\subsection*{The claim}

\textbf{Student:} A drop of molten solder has stopped spreading on a silver pad at 180~$^\circ$C. Solder atoms run ahead of its edge in a thin surface layer. Diffusion along a line covers a distance proportional to $t^{1/2}$, so why should this halo grow as $t^{1/4}$?

\textbf{Lecturer:} Because the layer leaks into the metal below it. Let $x$ be the distance outward from the straight, fixed edge of the drop, and $z$ the depth below the layer. The layer has thickness $d$ and diffusivity $D_s$; the substrate has diffusivity $D_b\ll D_s$ and is empty of solder atoms at $t=0$. From then on the edge holds the layer at concentration $c_0$, in atoms per volume, at $x=0$. The partition coefficient is one: the substrate concentration just below the layer equals the layer concentration $c(x,t)$. The claim is
\begin{equation}
c(x,t)=c_0\,e^{-x/L(t)},\qquad
L(t)=(dD_s)^{1/2}\left(\frac{\pi t}{D_b}\right)^{1/4}.
\label{eq:claim}
\end{equation}

\textbf{Student:} The substrate remembers how much it took up earlier. An exponential with a single length seems too simple for that.

\textbf{Lecturer:} It rests on a closure, which I state now and test later. At time $t$, the substrate below position $x$ takes up atoms as if the layer above it had held its present concentration $c(x,t)$ ever since $t=0$. I also let the layer be quasi-steady, and let atoms in the substrate move along $z$ alone. Under these premises I will derive (\ref{eq:claim}) twice.

\subsection*{First derivation: differential balance}

\textbf{Student:} Start with the leak. What is the flux into the substrate?

\textbf{Lecturer:} Write the substrate concentration as $c\,U(\eta)$ with $\eta=z/(2\sqrt{D_bt})$, and hold $c$ fixed as the closure says. The diffusion equation in $z$ becomes
\begin{equation}
U''+2\eta U'=0,\qquad U(0)=1,\quad U(\infty)=0 .
\end{equation}
One integration gives $U'=A e^{-\eta^2}$. The two boundary values require $A\int_0^\infty e^{-\eta^2}d\eta=-1$, so $A=-2/\sqrt{\pi}$ and $U=\mathrm{erfc}\,\eta$. The flux leaving the layer is
\begin{equation}
j=-D_b\,\frac{c\,U'(0)}{2\sqrt{D_bt}}
 =c\sqrt{\frac{D_b}{\pi t}} .
\label{eq:flux}
\end{equation}

\textbf{Student:} Why is there no factor of two for leakage up and down?

\textbf{Lecturer:} The layer lies on a free surface, and the premise is that no atoms leave through the top. It loses atoms through one face. A slab buried between two half-spaces would lose $2j$, and its $L$ would be smaller by $\sqrt2$.

Now balance a strip of the layer between $x$ and $x+dx$, per unit length of edge. Lateral diffusion carries $-dD_s\,\partial c/\partial x$ through the cross-section. The net lateral supply is therefore $dD_s\,(\partial^2c/\partial x^2)\,dx$, and the loss is $j\,dx$. In the quasi-steady state they cancel:
\begin{equation}
dD_s\frac{\partial^2 c}{\partial x^2}=c\sqrt{\frac{D_b}{\pi t}} .
\label{eq:ode}
\end{equation}
Time enters as a parameter. The solutions are $e^{\pm x/L}$ with
\begin{equation}
L^2=dD_s\sqrt{\frac{\pi t}{D_b}} .
\end{equation}
The growing solution is excluded because $c$ must vanish far from the drop, and $c(0,t)=c_0$ fixes the amplitude. That is (\ref{eq:claim}). The quarter power arises in two steps: the loss coefficient falls as $t^{-1/2}$, and the length is the square root of its inverse.

\subsection*{Second derivation: counting paths}

\textbf{Student:} Any second calculation that solves (\ref{eq:ode}) by another trick would merely repeat the first. Can you do it without a differential equation for the concentration?

\textbf{Lecturer:} Yes, by following atoms. Let them walk independently, with continuous paths and with steps that are symmetric and independent of earlier steps. A displacement $X$ along one axis in time $\tau$ is Gaussian with variance $2D\tau$.

I need one property of such walks. Let $P(a,\tau)$ be the probability that a path reaches a plane at distance $a$ within time $\tau$. Once a path has touched the plane, it is equally likely to end on either side. So $P$ is twice the probability of ending beyond the plane:
\begin{equation}
P(a,\tau)=2\Pr(X>a)=\Pr(|X|>a)
=\mathrm{erfc}\frac{a}{2\sqrt{D\tau}} .
\label{eq:hit}
\end{equation}

\textbf{Student:} That concerns an atom arriving at a plane. Our atoms leave the source.

\textbf{Lecturer:} Reverse their paths. Imagine a medium filled uniformly at concentration $c$ on both sides of the plane $z=0$, and mark every atom that touches this plane after $t=0$. Marked atoms have concentration $c$ at the plane and are absent elsewhere at the start, as required of solder in the substrate. In the uniform medium a path and its reverse are equally probable. An atom now at depth $z$ is therefore marked with probability $P(z,t)$, evaluated with $D=D_b$.

The number of marked atoms per area of substrate is
\begin{equation}
M=c\int_0^\infty \Pr(|X|>z)\,dz=c\,\langle|X|\rangle .
\end{equation}
For the Gaussian,
\begin{equation}
\langle|X|\rangle=2\int_0^\infty
\frac{X\,e^{-X^2/(4D_bt)}}{\sqrt{4\pi D_bt}}\,dX
=2\sqrt{\frac{D_bt}{\pi}} .
\label{eq:mean}
\end{equation}
The uptake rate $dM/dt$ is $c\sqrt{D_b/(\pi t)}$. A column of the layer contains $cd$ atoms per area, so its net loss per atom and time is
\begin{equation}
k=\frac{1}{cd}\frac{dM}{dt}=\frac1d\sqrt{\frac{D_b}{\pi t}} .
\label{eq:k}
\end{equation}

\textbf{Student:} But an atom that enters the substrate may come back. It isn't removed for good.

\textbf{Lecturer:} Correct, and $k$ is a net frequency: returns have been subtracted in $dM/dt$. The closure makes the net loss proportional to the present $c$. For the layer's population this is the same as removing each atom at random with frequency $k$.

Now mark atoms in a uniformly filled layer at concentration $c_0$. Each touch of $x=0$ gives an atom a fresh mark, and marks are erased at frequency $k$. An atom at $x$ that last touched the edge a time $\tau$ ago still has its mark with probability $e^{-k\tau}$. By path reversal, this age $\tau$ is distributed like the first arrival time at the edge of a walk that starts from $x$. Differentiating (\ref{eq:hit}) with $a=x$ and $D=D_s$ gives its density:
\begin{equation}
f(x,\tau)=\frac{x}{2\sqrt{\pi D_s}\,\tau^{3/2}}\,
e^{-x^2/(4D_s\tau)} .
\end{equation}
The marked concentration is
\begin{equation}
\frac{c(x)}{c_0}=\int_0^\infty f(x,\tau)\,e^{-k\tau}\,d\tau .
\end{equation}
Substitute $v=x/(2\sqrt{D_s\tau})$ and set $b=(x/2)\sqrt{k/D_s}$. Then
\begin{equation}
\frac{c(x)}{c_0}=J(b),\qquad
J(b)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-b^2/v^2}\,dv .
\end{equation}

\textbf{Student:} And you will now look that integral up?

\textbf{Lecturer:} There is no need. Differentiating with respect to $b$ produces a factor $-2b/v^2$. With $w=b/v$, the element $(b/v^2)\,dv$ becomes $dw$ after the limits are exchanged, and the exponent keeps its form. Hence $J'=-2J$. Since $J(0)=1$, we have $J=e^{-2b}$, and
\begin{equation}
\frac{c(x)}{c_0}=e^{-x\sqrt{k/D_s}},\qquad
\sqrt{\frac{D_s}{k}}=(dD_s)^{1/2}\left(\frac{\pi t}{D_b}\right)^{1/4}=L .
\end{equation}
This is (\ref{eq:claim}) again, reached by averaging over ages.

\subsection*{What each route assumes}

\textbf{Student:} Then list the premises. Which belong to one route, and which to both?

\textbf{Lecturer:} The first route assumes Fick's law in the layer and in the substrate, with constant diffusivities. It drops the storage term $d\,\partial c/\partial t$ from the layer balance. The second assumes independent walkers with Gaussian displacements and reversible paths. It treats $k$ as constant over the ages that contribute, and extends the age integral to infinity.

Both assume a straight edge held at $c_0$, unit partition coefficient, no loss through the top, no chemical reaction, and a substrate deep enough to act as a half-space. Both neglect lateral diffusion in the substrate, and both use the closure.

\textbf{Student:} When may storage be dropped?

\textbf{Lecturer:} Insert the result. Since $L\propto t^{1/4}$, we have $\partial c/\partial t=c\,x/(4Lt)$. Dividing storage by loss gives
\begin{equation}
\frac{d\,\partial c/\partial t}{j}
=\frac{x}{L}\,\frac{\sqrt\pi}{4}\,\frac{d}{\sqrt{D_bt}} .
\label{eq:store}
\end{equation}
The second route gives a matching condition. The mean age of surviving atoms at $x$ is $-\partial\ln(c/c_0)/\partial k=x/(2\sqrt{kD_s})$. Divided by $t$, this is twice the ratio in (\ref{eq:store}). At distances of order $L$, both routes thus need $d\ll\sqrt{D_bt}$.

For lateral diffusion in the substrate, integrate $D_b\,\partial^2/\partial x^2$ of the profile $c_0e^{-x/L}\,\mathrm{erfc}\,\eta$ over depth and divide by $j$. The result is
\begin{equation}
\frac{2D_bt}{L^2}=\frac{2}{\sqrt\pi}\,\frac{D_b}{D_s}\,
\frac{\sqrt{D_bt}}{d} .
\label{eq:lateral}
\end{equation}
Together the conditions read $d\ll\sqrt{D_bt}\ll d\,D_s/D_b$. The premise $D_b\ll D_s$ opens this window.

\textbf{Student:} Two routes with the same closure can agree and both be wrong. Remove it.

\textbf{Lecturer:} Keep the other premises and let the substrate remember. Use the Laplace transform $\tilde c(x,s)=\int_0^\infty c\,e^{-st}dt$. In the initially empty substrate the transform decays as $e^{-z\sqrt{s/D_b}}$, so the transformed flux is $\sqrt{D_bs}\,\tilde c$. The layer balance and its solution are
\begin{equation}
dD_s\frac{\partial^2\tilde c}{\partial x^2}=\sqrt{D_bs}\,\tilde c,
\qquad
\tilde c=\frac{c_0}{s}\exp\left[-\frac{x\,(D_bs)^{1/4}}{\sqrt{dD_s}}\right].
\end{equation}
Setting $s=p/t$ in the inversion integral shows that $c/c_0$ depends on $x$ and $t$ through $x/t^{1/4}$. The quarter power survives without the closure.

\textbf{Student:} And the exponential?

\textbf{Lecturer:} Compare two numbers. Integrating $\tilde c$ over $x$ gives a term in $s^{-5/4}$, and its slope at the edge gives one in $s^{-3/4}$. Inverting both,
\begin{equation}
\int_0^\infty\! c\,dx=\frac{c_0\sqrt{dD_s}}{\Gamma(5/4)}
\left(\frac{t}{D_b}\right)^{1/4}\!,\quad
-\frac{\partial c}{\partial x}\bigg|_0=\frac{c_0}{\Gamma(3/4)\sqrt{dD_s}}
\left(\frac{D_b}{t}\right)^{1/4}\!.
\end{equation}
For an exponential profile their product would be $c_0^2$. Here it is $c_0^2\,2\sqrt2/\pi$, or 0.900 $c_0^2$. So the exponential shape comes from the closure. The closure gives $c_0L$ for the first integral, which is larger than the value with memory by the factor $\pi^{1/4}\Gamma(5/4)$, or 1.21.

\textbf{Student:} Why larger and not smaller?

\textbf{Lecturer:} At fixed $x>0$ the concentration rises from zero. Each increment $dc$ added at time $t'$ contributes a flux $dc\,\sqrt{D_b/[\pi(t-t')]}$, which is at least $dc\,\sqrt{D_b/(\pi t)}$. The flux with memory is therefore at least the closure's flux for the same present $c$. The closure understates the leak, and its halo holds too much.

Removing the closure replaces the exponential in (\ref{eq:claim}) by the inverse transform of $\tilde c$, and the two profiles are plotted here against $x/L$, with $L$ from (\ref{eq:claim}), so that each is a single curve for all times. Both start from $c_0$ at the edge, but the profile with memory falls more steeply there and stays below the exponential farther out.

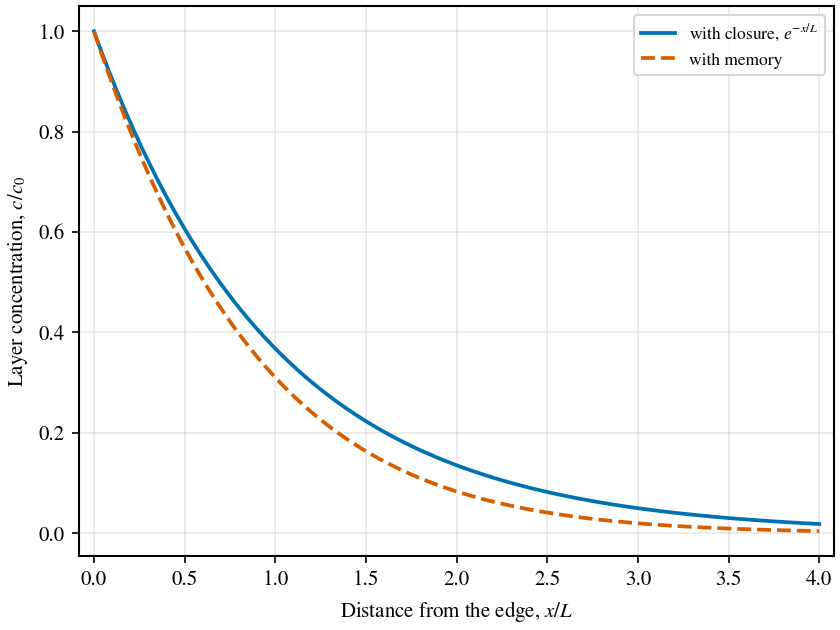

\subsection*{Numbers for a model pad}

\textbf{Student:} Put in numbers for the pad at 180~$^\circ$C.

\textbf{Lecturer:} I use a model metal pad at that temperature, so the results belong to the model and not to silver. Its assumed parameters are $d=$ 0.5~nm, $D_s=$ 10⁻¹⁰~m$^2$/s and $D_b=$ 10⁻¹⁸~m$^2$/s. After 100~s, equation (\ref{eq:claim}) gives $L=$ 29.8~$\mu$m. After 1600~s it gives 59.5~$\mu$m: sixteen times the time, twice the length.

\textbf{Student:} Does the leak matter at the earlier time?

\textbf{Lecturer:} Without it, the path count in (\ref{eq:mean}), with $D_s$ in place of $D_b$, gives $\int_0^\infty c\,dx=2c_0\sqrt{D_st/\pi}$. The equivalent length is 113~$\mu$m, against 29.8~$\mu$m with the leak.

\textbf{Student:} And does the model lie inside your window?

\textbf{Lecturer:} At 100~s and $x=L$, the storage ratio (\ref{eq:store}) is 0.0222, and the lateral ratio (\ref{eq:lateral}) is 2.26 × 10⁻⁷. As $t$ increases the first falls as $t^{-1/2}$ and the second rises as $t^{1/2}$. At 1600~s they are 0.00554 and 9.03 × 10⁻⁷, so at $x=L$ both neglected terms are below a twentieth of the loss at both times.